\section*{Question}

A supported catalyst carries metal particles that are all spheres or all hemispheres. Its rate per unit mass is known, and its surface atoms are to be counted.

\begin{enumerate}
\item[(a)] Find the ratio of exposed area to volume for one particle. \hfill [4 marks]
\item[(b)] Derive the dispersion of a sample with a distribution of diameters. \hfill [4 marks]
\item[(c)] Show which mean diameter enters, and how the number mean would alter the dispersion. \hfill [4 marks]
\item[(d)] Derive the turnover frequency from the rate per unit mass of catalyst. \hfill [3 marks]
\item[(e)] Express dispersion, diameter and turnover frequency through the uptake of H$_2$. \hfill [3 marks]
\item[(f)] Evaluate the results for a model Pt/Al$_2$O$_3$ catalyst with 1 wt\% Pt. \hfill [6 marks]
\end{enumerate}

\section*{Premises and conventions}

\begin{enumerate}
\item Class $i$ contains $n_i>0$ particles of diameter $d_i>0$. For a hemisphere, $d_i$ is the diameter of its flat base.
\item A sphere touches the support at a point, so its whole surface is exposed. A hemisphere is bonded to the support over its flat base, so its curved surface alone is exposed.
\item Each metal atom takes up the volume $v_m$, and each exposed atom takes up the area $a_m$ of the exposed surface. Both are the same for all particles.
\item The dispersion is $D=N_s/N_t$, where $N_s$ is the number of exposed metal atoms and $N_t$ the number of all metal atoms in the sample.
\item The metal mass fraction $w$ is the mass of metal divided by the mass of the whole catalyst, support included. The molar mass of the metal is $M$.
\item Every exposed metal atom counts as one site, and the support has no sites. One turnover converts one molecule of a reactant A.
\item The rate $r_{\mathrm{mass}}$ is the amount of A, in moles, consumed per unit time and per unit mass of catalyst. It is taken in a steady state, and the particles are the same during the reaction and during the titration.
\end{enumerate}

\section*{Solution}

\subsection*{(a) One particle}

Let $R=d/2$, and use spherical coordinates about the centre of the sphere, with the polar axis normal to the support. The metal fills the polar angles $0\le\theta\le\theta_0$, with $\theta_0=\pi$ for the sphere and $\theta_0=\pi/2$ for the hemisphere. The exposed surface lies at $r=R$, where the area element is $R^2\sin\theta\,d\theta\,d\varphi$. Hence
\begin{equation}
A=\int_0^{2\pi}\!d\varphi\int_0^{\theta_0}\!R^2\sin\theta\,d\theta
=2\pi R^2(1-\cos\theta_0).
\label{area}
\end{equation}
The volume element is $r^2\sin\theta\,dr\,d\theta\,d\varphi$, so that
\begin{equation}
V=\int_0^{2\pi}\!d\varphi\int_0^{\theta_0}\!\sin\theta\,d\theta\int_0^R r^2\,dr
=\frac{2\pi R^3}{3}(1-\cos\theta_0).
\label{volume}
\end{equation}
With the shape factor $\sigma=(1-\cos\theta_0)/2$ and $R=d/2$ these become
\begin{equation}
A=\sigma\pi d^2,\qquad V=\frac{\sigma\pi d^3}{6},
\label{shape}
\end{equation}
where $\sigma=1$ for the sphere and $\sigma=1/2$ for the hemisphere. The shape factor cancels in the ratio:
\begin{equation}
\frac{A}{V}=\frac{6}{d}.
\label{ratio}
\end{equation}
The two shapes therefore have the same exposed area per volume at equal $d$. For the hemisphere this rests on leaving out the base: its area $\pi d^2/4$ would raise the ratio to $9/d$.

\subsection*{(b) The sample}

By premise 3, a particle of class $i$ has $A_i/a_m$ exposed atoms and $V_i/v_m$ atoms in all. Summing over the particles and inserting (\ref{shape}) gives
\begin{equation}
N_s=\frac{\sigma\pi}{a_m}\sum_i n_i d_i^2,\qquad
N_t=\frac{\sigma\pi}{6v_m}\sum_i n_i d_i^3.
\label{counts}
\end{equation}
The dispersion is the quotient of these two sums:
\begin{equation}
D=\frac{N_s}{N_t}
=\frac{6v_m}{a_m}\,\frac{\sum_i n_i d_i^2}{\sum_i n_i d_i^3}.
\end{equation}
With the volume-to-surface mean diameter
\begin{equation}
d_{vs}=\frac{\sum_i n_i d_i^3}{\sum_i n_i d_i^2}
\label{dvs}
\end{equation}
the dispersion--size relation is
\begin{equation}
\boxed{D=\frac{6v_m}{a_m d_{vs}}}.
\label{dispersion}
\end{equation}
Multiplying all $n_i$ by a common factor leaves $d_{vs}$ unchanged, so a count on a representative part of the sample suffices.

The exposed atoms of a particle are part of its atoms, so each class must satisfy $6v_m/(a_m d_i)\le 1$. The premises therefore require
\begin{equation}
d_i\ge d_{\min}=\frac{6v_m}{a_m}.
\label{dmin}
\end{equation}

\subsection*{(c) The mean diameter}

A single class has the dispersion $D_i=6v_m/(a_m d_i)$ and contains $N_i=n_iV_i/v_m$ atoms. The product $N_iD_i$ is its number of exposed atoms, hence
\begin{equation}
D=\frac{\sum_i N_iD_i}{\sum_i N_i}.
\label{weighted}
\end{equation}
The dispersion of the sample is thus the mean of the class dispersions weighted by atoms, not by particles.

Compare $d_{vs}$ with the number mean $\bar d=\sum_i n_id_i/\sum_i n_i$. Their difference is
\begin{equation}
d_{vs}-\bar d=
\frac{\left(\sum_i n_i\right)\left(\sum_i n_id_i^3\right)
-\left(\sum_i n_id_i\right)\left(\sum_i n_id_i^2\right)}
{\left(\sum_i n_i\right)\left(\sum_i n_id_i^2\right)}.
\end{equation}
Write the numerator as a double sum over $i$ and $j$, and take half the sum of this expression and the one with $i$ and $j$ exchanged. The numerator becomes
\begin{equation}
\frac12\sum_{i,j}n_in_j\left(d_i^3+d_j^3-d_i^2d_j-d_id_j^2\right)
=\frac12\sum_{i,j}n_in_j(d_i+d_j)(d_i-d_j)^2 .
\label{square}
\end{equation}
The factorisation follows from
\begin{equation}
d_i^3+d_j^3-d_i^2d_j-d_id_j^2=(d_i^2-d_j^2)(d_i-d_j).
\end{equation}
No term in (\ref{square}) is negative. Therefore $d_{vs}\ge\bar d$, with equality if and only if all diameters are equal. Putting $\bar d$ in place of $d_{vs}$ in (\ref{dispersion}) makes the calculated dispersion too large whenever the diameters differ.

\subsection*{(d) Turnover frequency}

Take a mass $m$ of catalyst. It contains the metal mass $wm$, which is $wm/M$ moles of metal. The numbers of atoms are
\begin{equation}
N_t=\frac{N_A w m}{M},\qquad N_s=DN_t=\frac{N_A w m D}{M}.
\label{sites}
\end{equation}
In the steady state the amount of A held on the surface is constant. The A consumed from the gas then equals the A converted, and the number of turnovers per unit time is $N_A r_{\mathrm{mass}}m$. The turnover frequency is this number divided by the number of sites:
\begin{equation}
\mathrm{TOF}=\frac{N_A r_{\mathrm{mass}}m}{N_A w m D/M},
\end{equation}
\begin{equation}
\boxed{\mathrm{TOF}=\frac{r_{\mathrm{mass}}M}{wD}}.
\label{tof}
\end{equation}
The mass $m$ and the Avogadro constant cancel. The units are those of an inverse time, since $r_{\mathrm{mass}}$ is an amount per mass and time, $M$ is a mass per amount, and $w$ and $D$ are pure numbers.

Inserting (\ref{dispersion}) gives the form for a measured size distribution:
\begin{equation}
\mathrm{TOF}=\frac{r_{\mathrm{mass}}M a_m d_{vs}}{6wv_m}.
\label{tofsize}
\end{equation}
At fixed $r_{\mathrm{mass}}$ and $w$ the turnover frequency is proportional to $d_{vs}$. By part (c), the use of $\bar d$ lowers it by the factor $\bar d/d_{vs}$.

The sites need not be alike. If site $k$ completes $\nu_k$ turnovers per unit time, the total is $\sum_k\nu_k$, and
\begin{equation}
\mathrm{TOF}=\frac{1}{N_s}\sum_{k=1}^{N_s}\nu_k .
\end{equation}
Equation (\ref{tof}) thus gives the mean over all exposed metal atoms, including those with $\nu_k=0$.

\subsection*{(e) Counting sites by hydrogen}

Let $u$ be the amount of H$_2$, in moles per unit mass of catalyst, that is chemisorbed on the metal when the monolayer is complete. Hydrogen held by the support has been subtracted. Adsorption is dissociative, and the monolayer holds $\chi$ hydrogen atoms per exposed metal atom. For $\chi=1$ the reaction, with Pt$_s$ for an exposed platinum atom, is
\begin{equation}
\mathrm{H_2}+2\,\mathrm{Pt}_s\longrightarrow 2\,\mathrm{H\!-\!Pt}_s .
\end{equation}
Each molecule supplies two atoms, so the mass $m$ takes up $2N_Aum$ hydrogen atoms and
\begin{equation}
N_s=\frac{2N_Aum}{\chi}.
\end{equation}
Division by $N_t$ from (\ref{sites}) yields
\begin{equation}
D=\frac{2uM}{\chi w}.
\label{dtitr}
\end{equation}
Equating this with (\ref{dispersion}) and solving for the diameter gives
\begin{equation}
d_{vs}=\frac{3\chi v_m w}{a_m uM}.
\label{dtitrsize}
\end{equation}
Substitution of (\ref{dtitr}) in (\ref{tof}) gives
\begin{equation}
\mathrm{TOF}=\frac{\chi r_{\mathrm{mass}}}{2u}.
\label{toftitr}
\end{equation}
The metal content, the molar mass and the particle geometry have cancelled. The turnover frequency from titration therefore needs $\chi$ but no particle shape, whereas the diameter needs $\chi$, $v_m$, $a_m$ and the shape premise.

\subsection*{(f) Numerical illustration}

The model catalyst has 1 wt\% Pt on Al$_2$O$_3$ and is titrated at H/Pt$_s=\chi=1$. The atomic mass of Pt is 195.08 amu, so $M=N_Am_{\mathrm{Pt}}=$ 195.08 g/mol. The assumed atomic volume is $v_m=$ 0.015 nm$^3$, and the assumed area per surface atom is $a_m=$ 0.08 nm$^2$. The given readings are an uptake $u=$ 0.012 mol/kg of H$_2$ and a steady-state rate $r_{\mathrm{mass}}=$ 0.005 mol/(kg s).

\textbf{Dispersion.} The catalyst contains $w/M=$ 0.0513 mol/kg of Pt, of which $2u=$ 0.0240 mol/kg is exposed. Equation (\ref{dtitr}) gives
\begin{equation}
D=\frac{2uM}{w}=0.468.
\end{equation}

\textbf{Diameter.} Equation (\ref{dtitrsize}) gives
\begin{equation}
d_{vs}=\frac{3v_mw}{a_muM}=2.40\ \mathrm{nm}.
\end{equation}

\textbf{Turnover frequency.} Equation (\ref{tof}) gives
\begin{equation}
\mathrm{TOF}=\frac{r_{\mathrm{mass}}M}{wD}=0.208\ \mathrm{s^{-1}},
\end{equation}
and (\ref{toftitr}) gives the same value from $r_{\mathrm{mass}}/(2u)$.

\textbf{Comparison with a particle count.} A given count of hemispheres on the same model catalyst reads as follows.

\begin{center}
\begin{tabular}{lcccc}
\hline
$d_i$ (nm) & 1.5 & 2.0 & 2.5 & 3.0\\
$n_i$ & 20 & 40 & 30 & 10\\
\hline
\end{tabular}
\end{center}

The bound (\ref{dmin}) is $d_{\min}=$ 1.12 nm, and every class lies above it. Equation (\ref{dvs}) gives $d_{vs}=$ 2.33 nm, which differs from the titration value by 2.9\,\% of the latter. The corresponding dispersion is 0.482, and (\ref{tofsize}) gives a turnover frequency of 0.202 s$^{-1}$.

The number mean of the same count is $\bar d=$ 2.15 nm. Its use in (\ref{tofsize}) would give 0.186 s$^{-1}$, which is 7.9\,\% below the value from $d_{vs}$, as the factor $\bar d/d_{vs}$ requires.

Putting $\bar d$ in place of $d_{vs}$ in (\ref{dispersion}), as considered in part (c), is illustrated by the dispersion plotted against the mean diameter inserted, with $v_m=$ 0.015 nm$^3$ and $a_m=$ 0.08 nm$^2$ held fixed. The curve falls with increasing diameter, so the smaller mean $\bar d$ gives a dispersion of 0.523 instead of the 0.482 that belongs to $d_{vs}$.

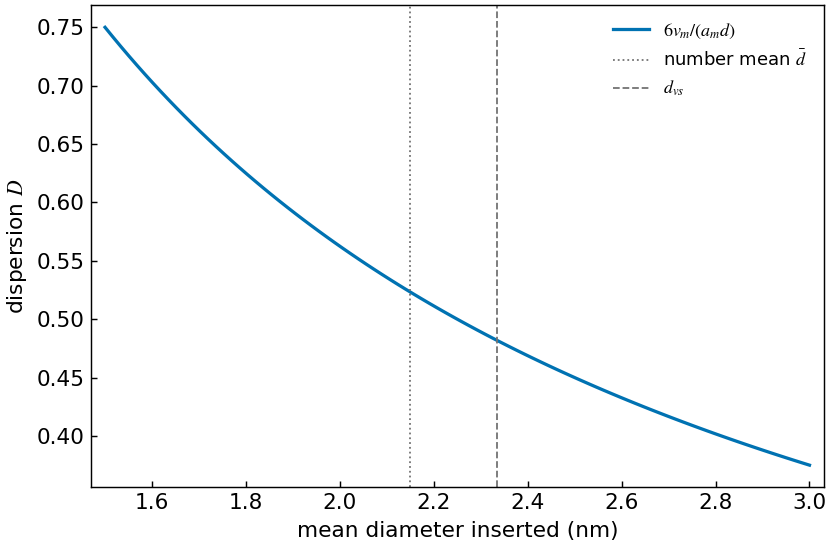

The diameter from titration, and the dispersion and turnover frequencies from the particle count, depend on the assumed $v_m$ and $a_m$. The titration result for the given readings is $\mathrm{TOF}=$ 0.208 s$^{-1}$.